# When the hotter start relaxes first: a spectral criterion

Dear colleague,

Take two copies of one system, prepare them in equilibrium at temperatures $T_c<T_h$, and put both in contact with a bath at $T_b<T_c$. Whether the hotter copy is closer to equilibrium at late times is decided by one number per copy, its overlap with the slowest relaxation mode. Here is the derivation, followed by a three-state model you can check by hand.

## Premises and conventions

The system has $n$ states with temperature-independent energies $E_i$, not all equal. The initial distribution is

$$\pi_i(T)=\frac{e^{-E_i/k_BT}}{\sum_j e^{-E_j/k_BT}} .$$

From $t=0$ on, the probabilities obey $\dot p=Rp$. For $i\neq j$, $R_{ij}$ is the rate from $j$ to $i$, and $R_{jj}=-\sum_{i\ne j}R_{ij}$. The rates have the Arrhenius form

$$R_{ij}=\Gamma\,e^{-(B_{ij}-E_j)/k_BT_b},\qquad B_{ij}=B_{ji},\quad \Gamma>0 .$$

An absent link has $B_{ij}=\infty$, and the links that are present connect all states. I write $\pi$ for $\pi(T_b)$.

## 1. Relaxation modes

The product $K_{ij}=R_{ij}\pi_j$ is proportional to $e^{-B_{ij}/k_BT_b}$ with the same factor for every pair, so $K_{ij}=K_{ji}$. This is detailed balance. With $D=\mathrm{diag}(\pi_i)$, the matrix $S=D^{-1/2}RD^{1/2}$ has off-diagonal elements $K_{ij}/\sqrt{\pi_i\pi_j}$ and is therefore symmetric. It has real eigenvalues $\lambda_k$ and orthonormal eigenvectors $w_k$. Define

$$v_k=D^{1/2}w_k,\qquad u_k=D^{-1/2}w_k .$$

Then $Rv_k=\lambda_kv_k$, $u_k^{T}R=\lambda_ku_k^{T}$ and $u_k\cdot v_l=\delta_{kl}$.

To find the signs of the eigenvalues, take any vector $x$ and set $y=D^{-1/2}x$. Since the diagonal elements of $RD$ are $-\sum_{i\neq j}K_{ij}$,

$$x^{T}Sx=\sum_{i\ne j}K_{ij}(y_iy_j-y_j^2)=-\frac12\sum_{i\neq j}K_{ij}(y_i-y_j)^2\le 0 .$$

Equality requires equal $y_i$ across every link, hence a constant $y$. So $\lambda_1=0$ is nondegenerate, with $u_1=(1,\dots,1)$ and $v_1=\pi$. Order the others as $0>\lambda_2\ge\lambda_3\ge\dots$, and assume $\lambda_2>\lambda_3$ when $n\ge3$.

Expanding the initial distribution in the $v_k$ gives $a_1=u_1\cdot\pi(T)=1$ and

$$p(t)=\pi+\sum_{k\ge2}a_k(T)\,v_k\,e^{\lambda_kt},\qquad a_k(T)=u_k\cdot\pi(T).$$

## 2. A distance from equilibrium

Measure the distance by $\sqrt F$, where

$$F(t)=\sum_i\frac{(p_i-\pi_i)^2}{\pi_i}=\sum_{k\ge2}a_k^2\,e^{2\lambda_kt}.$$

The second form follows from $v_k^{T}D^{-1}v_l=w_k\cdot w_l=\delta_{kl}$.

## 3. The hotter copy starts farther away

Let $\beta=1/k_BT$, $\beta_b=1/k_BT_b$ and $Z(\beta)=\sum_ie^{-\beta E_i}$. Because $\sum_i(p_i-\pi_i)^2/\pi_i=\sum_ip_i^2/\pi_i-1$, inserting the Boltzmann distributions gives

$$1+F(0)=\frac{Z(\beta_b)\,Z(2\beta-\beta_b)}{Z(\beta)^2}.$$

With the mean energy $U(\beta)=-d\ln Z/d\beta$,

$$\frac{d}{d\beta}\ln[1+F(0)]=2\,[U(\beta)-U(2\beta-\beta_b)] .$$

The derivative $dU/d\beta$ is minus the energy variance. It is negative because the energies are not all equal. For $\beta<\beta_b$ we have $2\beta-\beta_b<\beta$, so the bracket is negative. Thus $F(0)$ increases strictly with $T$ above $T_b$, and $F_h(0)>F_c(0)$.

## 4. The criterion

For $n\ge3$, subtract the two distances squared:

$$F_h-F_c=e^{2\lambda_2t}\Big\{a_2(T_h)^2-a_2(T_c)^2+\sum_{k\ge3}\big[a_k(T_h)^2-a_k(T_c)^2\big]e^{-2(\lambda_2-\lambda_k)t}\Big\}.$$

Every exponential inside the braces tends to zero. Therefore

$$\boxed{\,|a_2(T_h)|<|a_2(T_c)|\ \Longrightarrow\ F_h(t)<F_c(t)\ \text{for all sufficiently large }t\,}$$

Since $F_h-F_c$ starts positive and ends negative, continuity forces a crossing: this is the Mpemba effect. With the opposite strict inequality the colder copy is closer at late times. With equality, the terms $k\ge3$ decide.

When $|a_2(T_h)|\neq|a_2(T_c)|$, the late-time verdict does not depend on my choice of distance among norms. As $e^{-\lambda_2t}(p-\pi)\to a_2v_2$, the norm of $p-\pi$ multiplied by $e^{-\lambda_2t}$ tends to $|a_2|\,\|v_2\|$, so in any norm the copy with the smaller $|a_2|$ is closer at late times.

## 5. The strong effect and the number of states

If $a_2(T_h)=0$, the sum for $F_h$ starts at $k=3$, so $\sqrt{F_h}\le\sqrt{F_h(0)}\,e^{\lambda_3t}$. The asymptotic rate jumps from $|\lambda_2|$ to $|\lambda_3|$, provided the overlap with the $\lambda_3$ mode is nonzero. For $n=3$ this proviso is met, because $a_3^2=F_h(0)>0$.

For $n=2$ there is one decaying mode and $F(0)=a_2^2$. Step 3 then gives $|a_2(T_h)|>|a_2(T_c)|>0$. Two states allow neither the effect nor its strong form, so at least three are needed.

## 6. A three-state model with chosen barriers

Consider a model defect in a gate oxide with three configurations. Set $E_1=0$ and choose $B_{23}=B_{12}+E_3$. The rates into state 2 from states 1 and 3 are then equal:

$$R_{21}=R_{23}=r=\Gamma e^{-B_{12}/k_BT_b}.$$

With $s=R_{12}+R_{32}$, the population of state 2 obeys a closed equation, $\dot p_2=r(1-p_2)-sp_2$. Stationarity gives $r(1-\pi_2)=s\pi_2$, hence $r+s=r/\pi_2$. One eigenvalue is therefore $-r/\pi_2$. For the other, direct multiplication gives

$$R\begin{pmatrix}1\\0\\-1\end{pmatrix}=-(r+R_{31}+R_{13})\begin{pmatrix}1\\0\\-1\end{pmatrix}.$$

For the parameters below the first eigenvalue is the slower one, so

$$\lambda_2=-\frac{r}{\pi_2},\qquad \lambda_3=-(r+R_{31}+R_{13}).$$

The left eigenvectors, normalised by $\sum_i\pi_iu_i^2=1$, are

$$u_2=\frac{(-\pi_2,\;1-\pi_2,\;-\pi_2)}{\sqrt{\pi_2(1-\pi_2)}},\qquad u_3=\frac{(\pi_3,\;0,\;-\pi_1)}{\sqrt{\pi_1\pi_3(1-\pi_2)}} .$$

Their overlaps with $\pi(T)$ are

$$a_2(T)=\frac{\pi_2(T)-\pi_2}{\sqrt{\pi_2(1-\pi_2)}},\qquad a_3(T)=\frac{\pi_3\pi_1(T)-\pi_1\pi_3(T)}{\sqrt{\pi_1\pi_3(1-\pi_2)}} .$$

The slow mode thus sees the population of state 2 alone. A strong effect needs $\pi_2(T_*)=\pi_2(T_b)$ with $T_*\neq T_b$. Since $1/\pi_2(T)=1+f(\beta)$ with

$$f(\beta)=e^{\beta E_2}+e^{-\beta(E_3-E_2)},$$

the condition is $f(\beta_*)=f(\beta_b)$. For $0<E_2<E_3$ the function $f$ is strictly convex, so there is at most one such $T_*$.

**Numbers.** The assumed energies are $E_2=$ 10 meV and $E_3=$ 80 meV. The assumed barriers, measured from $E_1$, are $B_{12}=$ 0.60 eV and $B_{13}=$ 0.58 eV, which makes $B_{23}=$ 0.68 eV. The assumed prefactor is $\Gamma=$ 10¹² s⁻¹. The bath is at 300 K, and the two starts are at $T_c=$ 450 K and $T_h=$ 750 K.

The relaxation rates are $|\lambda_2|=$ 211 s⁻¹ and $|\lambda_3|=$ 4250 s⁻¹. Solving $f(\beta_*)=f(\beta_b)$ gives $T_*=$ 883 K, which I add as a third start.

| Start | $a_2$ | $a_3$ | $\sqrt{F}$ at $t=0$ | $\sqrt{F}$ at 2 ms |
|---|---|---|---|---|
| $T_c$ | 0.0263 | −0.260 | 0.261 | 0.0173 |
| $T_h$ | 0.0106 | −0.688 | 0.688 | 0.00698 |
| $T_*$ | 0 | −0.824 | 0.824 | 1.68 × 10⁻⁴ |

The order of the distances is reversed between the last two columns: the hottest start is the farthest at first and the closest at 2 ms.

For three states the crossing time of the $T_c$ and $T_h$ copies follows by setting the braces of step 4 to zero:

$$t_\times=\frac{1}{2(\lambda_2-\lambda_3)}\ln\frac{a_3(T_h)^2-a_3(T_c)^2}{a_2(T_c)^2-a_2(T_h)^2}.$$

Here $t_\times=$ 0.811 ms. In this model, after that moment the copy that started at 750 K remains closer to equilibrium than the one that started at 450 K, because the braces contain a single decaying exponential and change sign once.

The plot below shows $\sqrt F$ on a logarithmic scale for the three starts, with the bath at 300 K and the energies, barriers and prefactor given above. The $T_h$ curve starts above the $T_c$ curve and passes below it at $t_\times$. The $T_c$ curve bends to the slow slope $\lambda_2$ earlier than the $T_h$ curve does, while the $T_*$ curve keeps the steep slope $\lambda_3$ throughout.

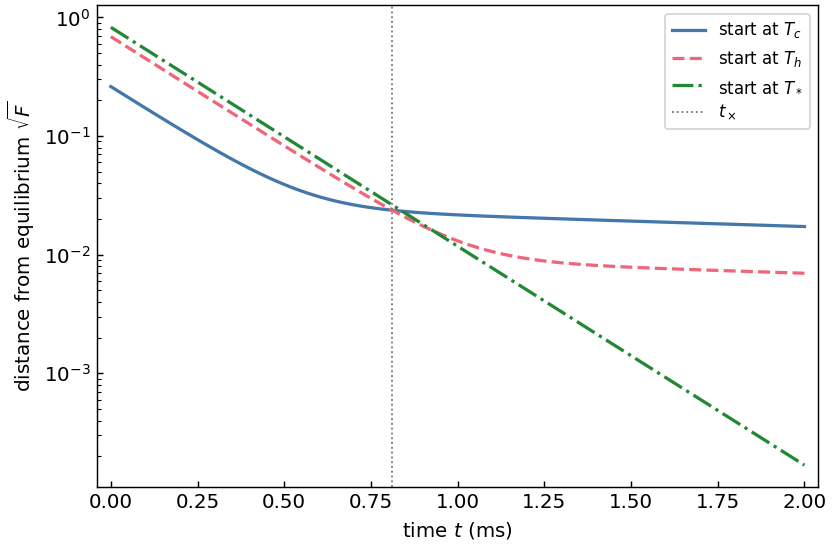

